\section*{Satellite decay in Cu/Ni: what if the layers are strained?}

A Cu/Ni multilayer of period $d$ has the Cu atomic fraction $c=c_0+u(z,t)$, where $u$ is small and averages to zero over a period. Let $f(c)$ be the free energy per volume of unstressed alloy, $f_2=f''(c_0)>0$ (a miscible pair), and $K(\partial c/\partial z)^2$ the gradient energy. With interdiffusion coefficient $D$, satellite order $m$ decays as
\begin{equation}
I_m=I_m(0)\,e^{-2q^2D_qt},\qquad D_q=D\left(1+\frac{2Kq^2}{f_2}\right),\qquad q=\frac{2\pi m}{d}.
\end{equation}
This law assumes that the layers store no elastic energy. We now drop that assumption.

\subsection*{Where the assumption enters}

The decay is driven by the free energy per area. If only $f$ and the gradient term are written there, misfit costs nothing. Suppose instead that the layers are coherent: all share the in-plane lattice spacing of the mean alloy. Let $\eta=d\ln a/dc$ be the relative change of the stress-free lattice parameter $a$ with composition.

\textbf{Stop and predict.} Will the elastic energy be linear or quadratic in $u$? Will it depend on $q$?

A layer with excess $u$ would like to expand by $\eta u$ but is held in plane, so its in-plane strain is $e=-\eta u$. For a cubic crystal grown along [001], with normal strain $\varepsilon$ and no shear, the elastic energy density is
\begin{equation}
W=(C_{11}+C_{12})e^2+2C_{12}e\varepsilon+\tfrac12C_{11}\varepsilon^2 .
\end{equation}
The top surface is free and the stress depends on $z$ alone, so the normal stress $\partial W/\partial\varepsilon$ vanishes. This gives $\varepsilon=-2C_{12}e/C_{11}$ and
\begin{equation}
W=Y\eta^2u^2,\qquad Y=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}} .
\end{equation}
The energy is quadratic in $u$ and contains no $q$.

\subsection*{The corrected decay}

The free energy per area is now
\begin{equation}
F=\int\left[f(c_0+u)+\eta^2Yu^2+K\left(\frac{\partial u}{\partial z}\right)^2\right]dz .
\end{equation}

\textbf{Stop and predict.} Which coefficient of the old law will absorb the new term?

To first order in $u$, the diffusion potential is
\begin{equation}
\frac{\delta F}{\delta u}=f'(c_0)+(f_2+2\eta^2Y)u-2K\frac{\partial^2u}{\partial z^2}.
\end{equation}
Take the flux as $-M\,\partial(\delta F/\delta u)/\partial z$ with constant mobility $M$. Conservation of atoms then gives
\begin{equation}
\frac{\partial u}{\partial t}=M\left[(f_2+2\eta^2Y)\frac{\partial^2u}{\partial z^2}-2K\frac{\partial^4u}{\partial z^4}\right].
\end{equation}
Each Fourier component $u_m$ decays at the rate $Mq^2(f_2+2\eta^2Y+2Kq^2)$. In kinematic scattering, to first order in $u$, the satellite amplitude is proportional to $u_m$, so the intensity decays at twice this rate. With $D=Mf_2$, the coefficient without strain,
\begin{equation}
I_m=I_m(0)\exp\left[-2q^2D\left(1+\frac{2Kq^2}{f_2}+\frac{2\eta^2Y}{f_2}\right)t\right].
\end{equation}
The last term is the correction. At fixed $M$, $f_2$ and $K$, it raises the decay rate by the fraction
\begin{equation}
\delta_m=\frac{2\eta^2Y}{f_2+2Kq^2}.
\end{equation}
Since $Y=(C_{11}-C_{12})(C_{11}+2C_{12})/C_{11}$ is positive in a stable cubic crystal, coherency speeds up the mixing whichever sign $\eta$ has.

\subsection*{How large is it?}

Take $d=$ 4 nm, $c_0=$ 0.5 and an anneal at 600 K. The room-temperature values compiled by Blaschke are $C_{11}=$ 168.3 GPa and $C_{12}=$ 121.2 GPa for Cu, and 248.1 GPa and 154.9 GPa for Ni. The model assumes that their composition-weighted means hold in the alloy at the anneal temperature, which gives $Y=$ 163 GPa. It also assumes $\eta=$ 0.025 and $K=$ 0.02 eV/nm.

For $f$ we assume a regular solution with atomic density $n=$ 90 nm$^{-3}$ and interaction energy $\Omega=$ 20 meV per atom, so that the enthalpy of mixing per atom is $\Omega c(1-c)$. Then
\begin{equation}
f_2=n\left[\frac{k_BT}{c_0(1-c_0)}-2\Omega\right],
\end{equation}
or 2.41 GPa. The strain adds $2\eta^2Y=$ 0.204 GPa.

\textbf{Stop and predict.} For the first three orders, which is larger: the strain term or the gradient term?

Let $t_m$ be the time at which the strain-free law leaves $I_m/I_m(0)=1/e=$ 0.368. With strain, the intensity left at $t_m$ is $e^{-(1+\delta_m)}$:

\begin{center}
\begin{tabular}{cccc}
$m$ & $2Kq^2/f_2$ (\%) & $\delta_m$ (\%) & $I_m(t_m)/I_m(0)$\\ \hline
1 & 0.657 & 8.42 & 0.338\\
2 & 2.63 & 8.26 & 0.339\\
3 & 5.92 & 8.01 & 0.340
\end{tabular}
\end{center}

The strain term, 8.48 \% of $f_2$ for every order, exceeds the gradient term in all three rows of this model.

\textbf{Last prediction.} You plot the measured decay rate divided by $2q^2$ against $q^2$. Does strain change the intercept or the slope?

It changes the intercept, which becomes $D(1+2\eta^2Y/f_2)$; the slope stays $2DK/f_2$. Reading the intercept as $D$ therefore overestimates $D$ by 8.48 \% in the model. Half the ratio of slope to intercept gives $K/(f_2+2\eta^2Y)$ in place of $K/f_2$.

The plot below shows the model's intensity decay rate divided by $2q^2D$ against $q^2$, with and without strain, at $T=$ 600 K, $c_0=$ 0.5, $\eta=$ 0.025 and $K=$ 0.02 eV/nm; the markers are the first three satellite orders for $d=$ 4 nm. The two lines are parallel: strain lifts the intercept from 1 to 1.08 and leaves the slope unchanged.

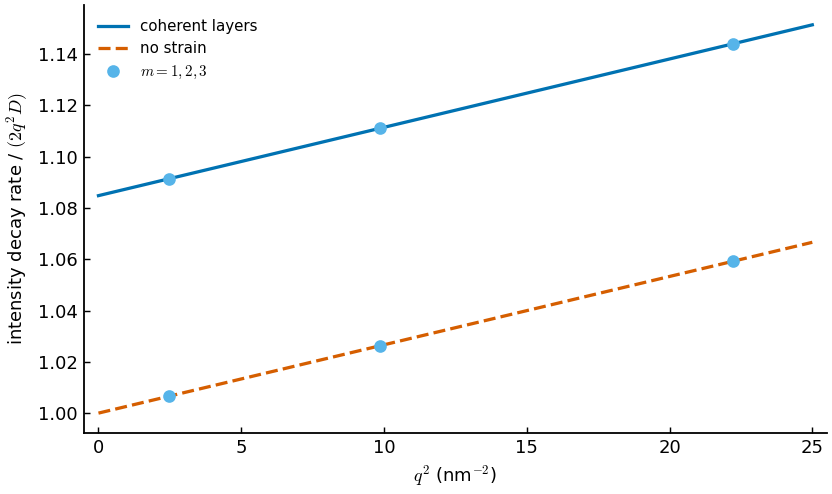

